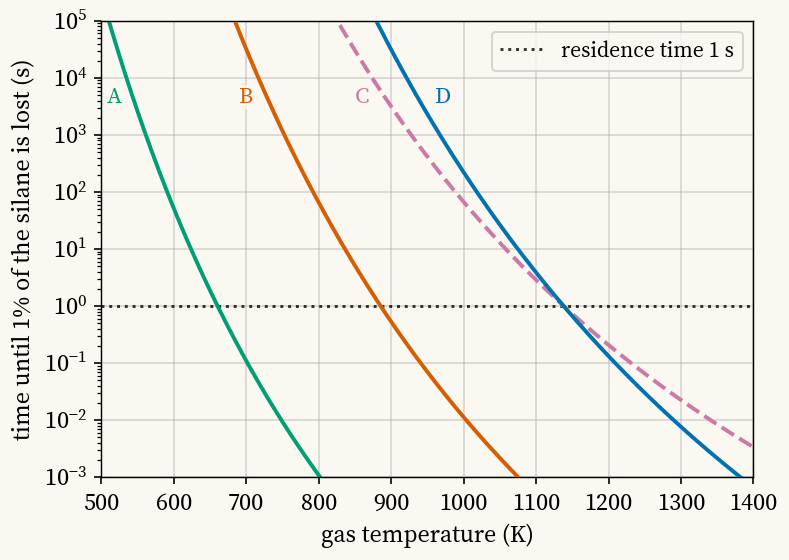

**The task.** Silane gas, SiH₄, spends 1 s in a preheater. Choose a gas temperature that costs less than 1% of it.

**1. Turn the task into a line.** The dotted line is your residence time. Where a curve lies above it, 1% loss takes longer than the gas stays, so that temperature passes. The crossing is the limit. For a different stay, slide the line up or down.

**2. Ask what each curve stands for.** All four come from a rate law, $k = A_0e^{-E/k_BT}$, with computed energies $E$ and a chosen prefactor $A_0$.

- **A**: silane splits off H₂. The energy used is the least this reaction can need; an extra barrier would move the curve right.
- **B, C, D**: silane loses one H atom. These are three models of one reaction. D includes the way electrons avoid each other; B largely leaves this out, which makes the bond look too weak. C keeps B's energy but has a smaller prefactor, chosen to meet D on the dotted line.

**3. Let the fastest route decide.** Silane can take either route, so surviving one is not enough. Follow the dotted line from the left to the first curve it meets and drop to the temperature axis. That is your ceiling, however strong the Si–H bond is.

**4. Buy a margin.** Step back to 600 K and go up to curve A: 1% loss now takes about 50 s. For small losses, the fraction lost grows in proportion to time, so a 1 s stay costs about

$$1\% \times \frac{1\ \mathrm{s}}{50\ \mathrm{s}} = 0.02\%.$$

Suppose the true prefactor were ten times larger. Every time on curve A would shrink tenfold, and the loss would be 0.2%, still within the task. **Choose 600 K.** This setting covers the two ways a silane molecule breaks up by itself in the figure. Silane can also be lost at hot walls or by reacting with fragments of other molecules; those losses need their own check.

**5. Before changing the residence time, compare slopes.** Look at C and D. At 1 s they give the same limit, yet they cross at different angles. At a shared temperature, the steeper curve has the larger energy $E$.

Now imagine that H-atom loss were the only route, and slide the line down to $10^{-2}$ s. C allows about 1340 K. Go down from there to D: its time is just under $3\times10^{-3}$ s. The gas would stay more than three times too long, and over 3% would be lost. Slide the line above the crossing instead, and C becomes the more cautious model.

So a model adjusted to give the right limit at one residence time can be trusted at another only if its slope is right as well.